# Steady surface composition of receding borosilicate glass

Steam removes boron and silicon from a borosilicate glass as volatile hydroxides. The two elements leave at rates that depend differently on the surface composition. This guide finds the surface composition at which a thick glass recedes steadily. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The glass is a mixture of $\mathrm{B_2O_3}$ and $\mathrm{SiO_2}$ formula units.

- $x$ is the local mole fraction of $\mathrm{B_2O_3}$. Its value deep in the glass is $x_b$, and its value at the surface is $y$.
- The surface mixture is ideal, with the pure oxides at the same temperature as reference states. The activities are therefore $a_{\mathrm{B_2O_3}}=y$ and $a_{\mathrm{SiO_2}}=1-y$.
- The bulk atomic ratio of boron to silicon is $r$. One $\mathrm{B_2O_3}$ unit holds two boron atoms and one $\mathrm{SiO_2}$ unit holds one silicon atom, so
$$r=\frac{2x_b}{1-x_b}.$$
- $J_B$ and $J_S$ are the amounts of boron atoms and silicon atoms leaving unit area in unit time. They count atoms, not oxide units.
- Boron leaves as $\mathrm{B(OH)_3}$ and silicon as $\mathrm{Si(OH)_4}$. Both vapours are ideal gases in equilibrium with the surface.
- The steam pressure at the surface equals the supplied pressure $p_w$. The supplied gas contains no boron or silicon vapour.
- Each vapour crosses a gas film with a fixed mass-transfer coefficient, $h_B$ or $h_S$, at uniform temperature $T$.
- The glass is deep enough to retain its bulk composition below the surface zone, and it exchanges no atoms with the silicon underneath.
- Recession is steady: seen from the moving surface, the composition profile does not change with time.

Write $w=p_w/p^\circ$, where $p^\circ$ is the standard pressure.

## 2. From equilibrium to the two fluxes

Write each reaction for one departing hydroxide molecule:

$$\tfrac12\mathrm{B_2O_3(glass)}+\tfrac32\mathrm{H_2O(g)}\rightleftharpoons\mathrm{B(OH)_3(g)},$$

$$\mathrm{SiO_2(glass)}+2\,\mathrm{H_2O(g)}\rightleftharpoons\mathrm{Si(OH)_4(g)}.$$

Their equilibrium constants are $K_B$ and $K_S$.

**Predict.** If $y$ becomes four times as large at fixed steam pressure, by what factor does the $\mathrm{B(OH)_3}$ pressure rise?

It doubles. The law of mass action raises each activity to its stoichiometric coefficient, and the coefficient of $\mathrm{B_2O_3}$ is one half:

$$\frac{p_B}{p^\circ}=K_B\,y^{1/2}w^{3/2},\qquad
\frac{p_S}{p^\circ}=K_S\,(1-y)\,w^2.$$

The same result follows from the doubled boron reaction, which consumes one $\mathrm{B_2O_3}$ unit and makes two molecules. Its constant is $K_B^2=(p_B/p^\circ)^2/(y\,w^3)$, and the positive square root gives the expression above.

An ideal gas at pressure $p$ has concentration $p/(RT)$. Since the supply contains no product vapour, the concentration difference across the film is the surface concentration itself. Hence $J_B=h_Bp_B/(RT)$ and $J_S=h_Sp_S/(RT)$. Each vapour molecule carries one boron or one silicon atom, so these are already atomic fluxes:

$$J_B=k_B\,y^{1/2},\qquad J_S=k_S(1-y),$$

with

$$k_B=\frac{h_BK_Bp^\circ}{RT}w^{3/2},\qquad
k_S=\frac{h_SK_Sp^\circ}{RT}w^2.$$

Thus $k_B$ is the boron flux from pure $\mathrm{B_2O_3}$, and $k_S$ is the silicon flux from pure $\mathrm{SiO_2}$, in the same gas and film.

## 3. What steady recession demands

Let $z$ be the depth measured from the moving surface into the glass. In this frame, glass travels toward the surface at the recession speed $v$.

**Predict.** The surface may differ in composition from the bulk. Must the departing atoms then have the surface ratio of boron to silicon, or the bulk ratio?

They must have the bulk ratio. To show this, consider the layer between two depths. Its content is constant in a steady profile, so each element enters and leaves it at the same rate. The flux of each element toward the surface is therefore the same at every depth.

Deep in the glass, where the composition is uniform, there is no diffusion. The motion of the glass carries boron and silicon toward the surface in the ratio $r$. The same fluxes leave at the surface, and therefore

$$\frac{J_B}{J_S}=r.$$

When $y\ne x_b$, this balance requires a transition zone between surface and bulk. For an explicit profile, add two premises: both formula units occupy the same molar volume $1/n$, and their interdiffusion coefficient $D$ is constant. Counting flux toward the surface as positive, the flux of $\mathrm{B_2O_3}$ units is

$$n v x+nD\frac{dx}{dz}.$$

The first term is carried by the moving glass. The second has a plus sign because boron diffuses toward the surface when $x$ increases with depth. Deep in the glass this flux is $nvx_b$. Its constancy gives

$$v(x-x_b)+D\frac{dx}{dz}=0.$$

Separating variables and setting $x(0)=y$ yields

$$x(z)=x_b+(y-x_b)e^{-vz/D}.$$

**Predict.** What length sets the thickness of the altered zone?

The exponent gives $D/v$. Faster recession compresses the zone, while faster diffusion widens it. If the surface is depleted, the boron missing from the zone, in moles of atoms per unit area, is

$$2n\int_0^\infty (x_b-x)\,dz=2n(x_b-y)\frac{D}{v}.$$

Neither $D$ nor $n$ enters the condition $J_B/J_S=r$. The value of $y$ therefore depends on neither.

## 4. Solving for the surface composition

Insert the two flux laws into the steady condition:

$$\frac{k_By^{1/2}}{k_S(1-y)}=r.$$

**Predict.** Which substitution turns this into a quadratic equation, and which single parameter remains?

Let $s=y^{1/2}$, with $0<s<1$, and define

$$q=\frac{k_B}{r\,k_S}.$$

Multiplying by $1-y$ and dividing by $r$ gives $qs=1-s^2$, or

$$s^2+qs-1=0.$$

The quadratic formula gives

$$s=\frac{-q\pm\sqrt{q^2+4}}{2}.$$

**Predict.** Which sign is physical?

The product of the roots is $-1$, so one root is negative and the other positive. A square root of a mole fraction cannot be negative, which selects the plus sign. The positive root also lies below 1: the polynomial equals $-1$ at $s=0$ and $q>0$ at $s=1$, so it crosses zero between them. The steady surface composition is therefore unique:

$$\boxed{\,y^{1/2}=\frac{\sqrt{q^2+4}-q}{2},\qquad q=\frac{k_B}{r\,k_S}\,}$$

Multiplying numerator and denominator by $\sqrt{q^2+4}+q$ gives an equivalent form that avoids subtracting two nearly equal numbers when $q$ is large:

$$y^{1/2}=\frac{2}{q+\sqrt{q^2+4}}.$$

## 5. Reading the result

**Predict.** Does a larger boron flux coefficient enrich or deplete the steady surface in boron?

It depletes the surface. Differentiation gives

$$\frac{ds}{dq}=-\frac{s}{\sqrt{q^2+4}}<0.$$

At fixed $r$ and $k_S$, a larger $k_B$ means a larger $q$ and hence a smaller $y$. The surface must hold less $\mathrm{B_2O_3}$ to keep the boron flux in step with silicon.

**The limits.** As $q\to0$, $s\to1$ and the surface approaches pure $\mathrm{B_2O_3}$. For large $q$, begin with $qs=1-y$. Since $0<y<1$, this gives $s<1/q$, and so $y<1/q^2$. Putting this bound back into $qs=1-y$ gives, for $q>1$,

$$1-\frac1{q^2}<qs<1.$$

Hence $qs\to1$ and $q^2y\to1$ as $q\to\infty$. The inverse-square dependence comes from the half power in the boron flux.

The full steady surface composition $y$ is compared here with its large-$q$ form $1/q^2$; since $y$ depends on $q$ alone, no other parameter has to be fixed. The two curves merge as $q$ grows, but toward small $q$ the full result levels off at pure $\mathrm{B_2O_3}$, while $1/q^2$ rises beyond any possible mole fraction. At $q=1$ the full result is $y=$ 0.382, where the large-$q$ form already gives 1.

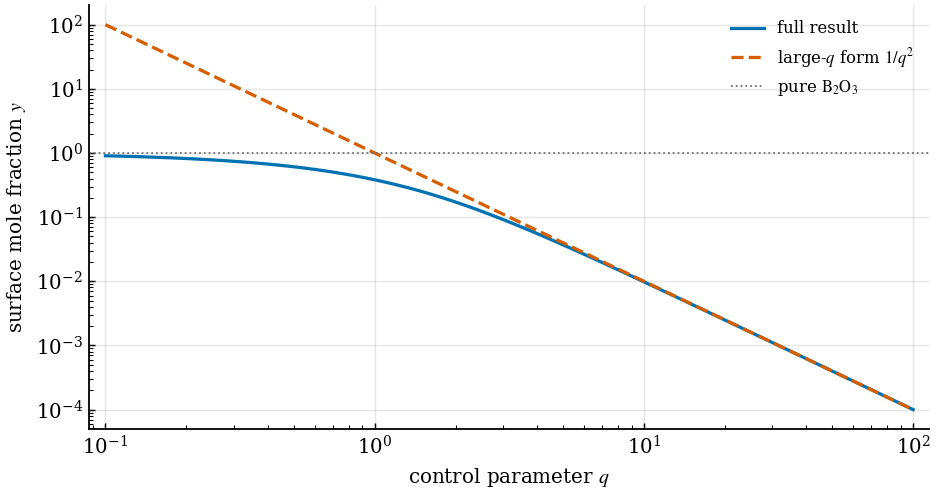

**When surface and bulk agree.** Set $y=x_b$ in the flux balance and use $r=2x_b/(1-x_b)$. The factors $1-x_b$ cancel, leaving

$$\frac{k_B}{k_S}=2x_b^{1/2}.$$

If $k_B/k_S$ exceeds this value, the steady surface contains less boron than the bulk, because $y$ falls as $q$ rises. If it is smaller, the surface contains more.

**The effect of steam.** Insert the expressions for the flux coefficients:

$$q=\frac{h_BK_B}{r\,h_SK_S}\,w^{-1/2}.$$

**Predict.** With the mass-transfer coefficients and temperature fixed, which way does $y$ move when the steam pressure rises?

It rises. Both fluxes grow at fixed composition, but the silicon flux has the higher power of $w$. This lowers $q$ and raises $y$. In the large-$q$ limit, $y$ becomes proportional to $w$.

**The recession speed.** Each $\mathrm{SiO_2}$ unit supplies one silicon atom, and bulk glass delivers $nv(1-x_b)$ of these units per unit area and time. Equating this to the departing silicon flux gives

$$v=\frac{k_S(1-y)}{n(1-x_b)}.$$

For large $q$, $y$ tends to zero and this speed tends to $k_S/[n(1-x_b)]$. Silica removal then sets the pace.

## 6. Numerical illustration: doping glass on silicon in steam

Take a model borosilicate doping glass on silicon at 1200 K. The glass is 200 nm thick at the instant considered, with bulk mole fraction $x_b=$ 0.2. The steam pressure is 5 × 10⁴ Pa, the rest of the gas is an inert carrier, and the standard pressure is 10⁵ Pa.

The following parameters are assumed for the model:

| Assumed parameter | Value |
|---|---:|
| $K_B$ | 0.03 |
| $K_S$ | 10⁻⁶ |
| $h_B$ | 0.012 m/s |
| $h_S$ | 0.010 m/s |
| $n$ | 3.5 × 10⁴ mol/m³ |
| $D$ | 10⁻²⁰ m²/s |

**Step 1: bulk ratio.** The composition gives $r=$ 0.500.

**Step 2: flux coefficients.** The expressions of Section 2 give $k_B=$ 0.00128 mol/(m² s) and $k_S=$ 2.51 × 10⁻⁸ mol/(m² s).

**Predict.** Compare $k_B/k_S$ with $2x_b^{1/2}$. Will the steady surface be richer or poorer in boron than the bulk?

The first number is 5.09 × 10⁴ and the second is 0.894. The surface must be poorer. If it still had the bulk composition, it would release 2.85 × 10⁴ boron atoms per silicon atom, whereas steady recession requires 0.500.

**Step 3: surface composition.** The control parameter is $q=$ 1.02 × 10⁵. The form without subtraction gives $y^{1/2}=$ 9.82 × 10⁻⁶, and hence

$$y=y_{\text{steady}},\qquad y_{\text{steady}}=\left(\frac{2}{q+\sqrt{q^2+4}}\right)^2,$$

with the value **$y=$ 9.65 × 10⁻¹¹**. This is the mean mole fraction of $\mathrm{B_2O_3}$ at the model surface.

**Step 4: check the fluxes.** At this composition, $J_B=$ 1.25 × 10⁻⁸ mol/(m² s) and $J_S=$ 2.51 × 10⁻⁸ mol/(m² s). Their ratio is 0.500, equal to the bulk ratio.

**Step 5: check the depth.** The recession speed is 8.95 × 10⁻⁴ nm/s and the zone length $D/v$ is 11.2 nm. At a depth equal to the film thickness, the departure from bulk composition has fallen to 1.69 × 10⁻⁸ of its surface value. The altered zone therefore fits within the model film at this instant. It lacks 1.56 × 10⁻⁴ mol of boron atoms per square metre relative to unaltered glass.

The model surface is thus strongly depleted in boron, yet the vapour leaving it carries boron and silicon in the bulk ratio.